# Weak bias in the noise-optimised response of a superparamagnetic junction

## Problem

The free layer of a superparamagnetic tunnel junction hops between two states, $s=+1$ and $s=-1$. An alternating current $I_0\cos\omega t$ biases it, with $I_0=$ 1 µA and $\omega/2\pi=$ 1000 s$^{-1}$.

The model has these premises:

- The reduced bias is $x=I/I_c=x_0\cos\omega t$ with $x_0<1$. Positive $x$ favours $s=+1$.
- The barrier for leaving $s=\mp1$ is $E(1\mp x)^2$. The hopping rates follow the instantaneous bias.
- $E$, $I_c$ and the rate prefactor $L_0$ do not depend on temperature.

The assumed parameters are $I_c=$ 40 µA, $L_0=$ 10⁹ s$^{-1}$ and $E=$ 0.28 eV. Write $D=E/k_BT$, $L=L_0e^{-D}$ and $q=\omega/L$.

(a) Find the amplitude of the mean state $m=\langle s\rangle$ for weak bias, and the condition that maximises it over temperature. Show where weak bias enters.
(b) Derive the first correction to the amplitude at frequency $\omega$.
(c) Derive the resulting shift of the optimum.
(d) Evaluate both corrections for the given current.

## Solution

### (a) The linear result and its assumption

At zero bias each state is left at the rate $L/2$, so $L$ is the relaxation rate of $m$. With $u=2Dx$, the barriers give

$$W_{-\to+}=\tfrac L2\,e^{u-u^2/4D},\qquad W_{+\to-}=\tfrac L2\,e^{-u-u^2/4D}.$$

The occupations are $(1\pm m)/2$. Their balance gives

$$\frac{dm}{dt}=L\,e^{-u^2/4D}\left(\sinh u-m\cosh u\right).\tag{1}$$

**Weak bias enters here.** Replace $\sinh u$ by $u$, and both $\cosh u$ and $e^{-u^2/4D}$ by 1. Then $\dot m=L(u-m)$. With $a=2Dx_0$, the periodic solution is

$$m_1=\mathrm{Re}\left[a\chi e^{i\omega t}\right],\qquad \chi=\frac1{1+iq},\qquad A_1=\frac{2Dx_0}{\sqrt{1+q^2}}.\tag{2}$$

Since $E$ is fixed, a maximum over $T$ is a maximum over $D$. From $q=(\omega/L_0)e^D$ follows $dq/dD=q$, hence

$$\frac{d\ln A_1}{dD}=\frac1D-\frac{q^2}{1+q^2}.\tag{3}$$

The right side falls steadily from $+\infty$ at $D\to0$ to $-1$ at $D\to\infty$. It therefore has one zero, which is the maximum:

$$q^2=\frac1{D-1}\quad\Longleftrightarrow\quad L=\omega\sqrt{D-1}.\tag{4}$$

### (b) First correction to the amplitude

Keep the next terms of the expansion:

$$e^{-u^2/4D}\sinh u=u+\left(\tfrac16-\tfrac1{4D}\right)u^3+\dots,$$

$$e^{-u^2/4D}\cosh u=1+\left(\tfrac12-\tfrac1{4D}\right)u^2+\dots$$

Set $m=m_1+m_3$, where $m_3$ is of third order in $x_0$. Equation (1) gives

$$\frac{\dot m_3}{L}+m_3=\left(\tfrac16-\tfrac1{4D}\right)u^3-\left(\tfrac12-\tfrac1{4D}\right)u^2m_1.$$

The components at frequency $\omega$ have these complex amplitudes:

- $u^3$ contributes $\tfrac34a^3$.
- $u^2m_1$ contributes $a^3\left(\tfrac12\chi+\tfrac14\chi^*\right)=a^3\,\dfrac{3-iq}{4(1+q^2)}$.

The response multiplies each by $\chi$. The total complex amplitude is thus $a\chi(1+a^2B)$ with

$$B=\tfrac34\left(\tfrac16-\tfrac1{4D}\right)-\left(\tfrac12-\tfrac1{4D}\right)\frac{3-iq}{4(1+q^2)}.$$

To this order the modulus contains the real part of $B$. With $a^2=4D^2x_0^2$,

$$A=A_1\left[1+x_0^2G+O(x_0^4)\right],\qquad G=\frac{D^2}2-\frac{3D}4-\frac{\tfrac32D^2-\tfrac34D}{1+q^2}.\tag{5}$$

As a check, $q\to0$ gives $x_0^2G=-a^2/4$. The static solution of (1) is $m=\tanh u=u-u^3/3+\dots$, and its component at $\omega$ has the same correction, $-\tfrac13\cdot\tfrac34a^2$.

At the linear optimum, (4) gives $1/(1+q^2)=(D-1)/D$. Equation (5) becomes

$$\boxed{\frac{A-A_1}{A_1}=-x_0^2P,\qquad P=D^2-\tfrac32D+\tfrac34}\tag{6}$$

Here $P=(D-\tfrac34)^2+\tfrac3{16}$ is positive, so the correction lowers the amplitude. Because $P$ grows as $D^2$ for large $D$, a small $x_0$ does not suffice for linearity: $x_0\sqrt P$ must be small.

### (c) Shift of the optimum

The corrected maximum satisfies

$$\frac{d}{dD}\left(\ln A_1+x_0^2G\right)=0$$

to first order in $x_0^2$, with $q$ varying as $e^D$. Differentiating (3) and (5) and then inserting (4) gives

$$\frac{d^2\ln A_1}{dD^2}=-\frac{2D-1}{D^2},\qquad \frac{dG}{dD}=D-\frac32+\frac3{4D}=\frac PD.$$

One linear step from the old optimum yields

$$\boxed{\delta D=x_0^2\,\frac{DP}{2D-1},\qquad \frac{\delta T}{T}=-x_0^2\,\frac{P}{2D-1}}\tag{7}$$

The optimum moves to a higher reduced barrier, hence to a lower temperature. Since $L\propto e^{-D}$, the relaxation rate at the optimum changes by the fraction $-\delta D$.

The fractional temperature shift is the fractional amplitude loss divided by $2D-1$. For $D>1$ the position of the optimum is therefore less sensitive to the bias than its height.

### (d) Size for the microampere drive

The reduced bias is $x_0=$ 0.025. Solving $L_0e^{-D}=\omega\sqrt{D-1}$ gives the linear optimum:

| Quantity | Value in the model |
|---|---|
| Reduced barrier $D$ | 10.83 |
| Temperature $E/(k_BD)$ | 300 K |
| Relaxation rate $L$ | 1.97 × 10⁴ s$^{-1}$ |
| Expansion parameter $2Dx_0$ | 0.542 |
| Linear amplitude $A_1$ | 0.516 |
| Amplitude correction $-x_0^2P$ | −6.37 % |
| Barrier shift $\delta D$ | 0.0334 |
| Temperature shift $\delta T$ | −0.92 K |

The corrected amplitude at the linear optimum is $A_1(1-x_0^2P)=$ 0.483.

**Check against the full rate equation.** Represent the periodic $m$ by a trigonometric polynomial of degree seven. Impose (1), without expanding its exponentials, at as many equally spaced phases as there are coefficients. At the same $D$ and $q$ this gives an amplitude of 0.486, which differs from $A_1$ by −5.92 %. The sign and size of (6) are confirmed; the difference from (6) comes from higher orders in $x_0$.

The plot below shows the three amplitudes against the drive amplitude $I_0$, with $D=$ 10.83 and $\omega/2\pi=$ 1000 s$^{-1}$ held fixed at the linear optimum. The full result bends below the straight line of the linear amplitude. The first correction follows it closely up to the given current, then falls below it at stronger drive.

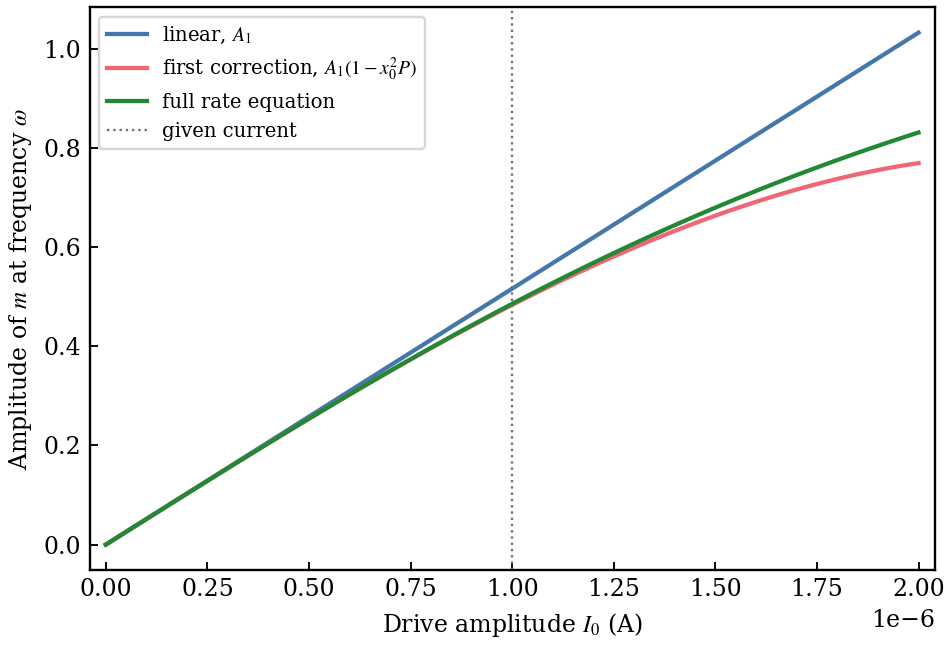

**Current for a stated tolerance.** By (6), the amplitude correction at the linear optimum has magnitude 1 % when

$$I_0=I_c\sqrt{\frac{0.01}{P}}.$$

For the assumed parameters this is 0.396 µA. The given current exceeds it, so the linear amplitude misses a 1 % tolerance in this model.